# Prediction: the same transitions in a helium ion

Replace the proton by a nucleus of charge $Z=2$, keeping one electron. What happens to panel (a)?

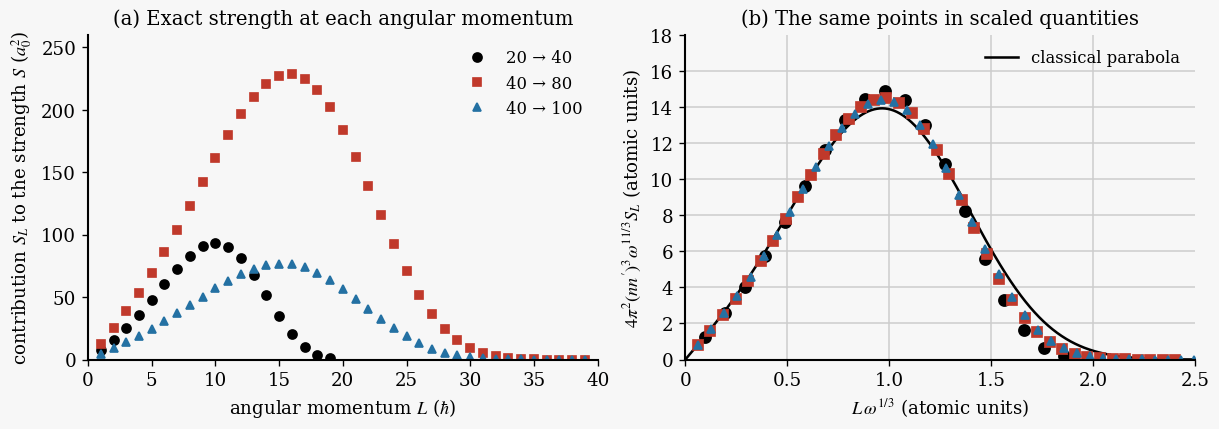

The points are exact results for nonrelativistic hydrogen with a fixed nucleus and no spin. Each $S_L$ is a sum of squared position matrix elements between two shells, and $L$ is the mean angular momentum of the two states involved.

**Prediction 1: the peaks sink but do not move sideways.** Doubling the charge halves every length and doubles every speed. Angular momentum, mass × distance × speed, is unchanged, so each point keeps its $L$. Strength is a length squared, so each point drops to a quarter of its height. The red peak should end a little below $60\,a_0^2$, lower than the black peak is now.

**Prediction 2: at equal light frequency, the peak does move.** Energies grow as $Z^2$, so the ion's 40 → 80 transition has four times the frequency of the red series. That is exactly the frequency of hydrogen's 20 → 40, the black series. The drawn figure therefore already holds a comparison of two charges under the same light: black for $Z=1$, and red, at quarter height, for $Z=2$.

Read the $L$ of the red maximum and divide it by that of the black one, which is 10. Classical motion near the nucleus says what to expect. In atomic units, an electron passing at distance about $L^2/Z$ has a speed of about $Z/L$, so its frequency scale is

$$\omega\sim\frac{Z/L}{L^2/Z}=\frac{Z^2}{L^3}.$$

At fixed $\omega$, the favoured $L$ grows as $Z^{2/3}$, and $2^{2/3}\approx1.59$. Your ratio should agree to within the spacing of the points.

**Now one that isn't drawn.** In doubly ionized lithium, $Z=3$, the transition 60 → 120 again has the black series' frequency. Its strength should peak near $L\approx10\times3^{2/3}\approx21$.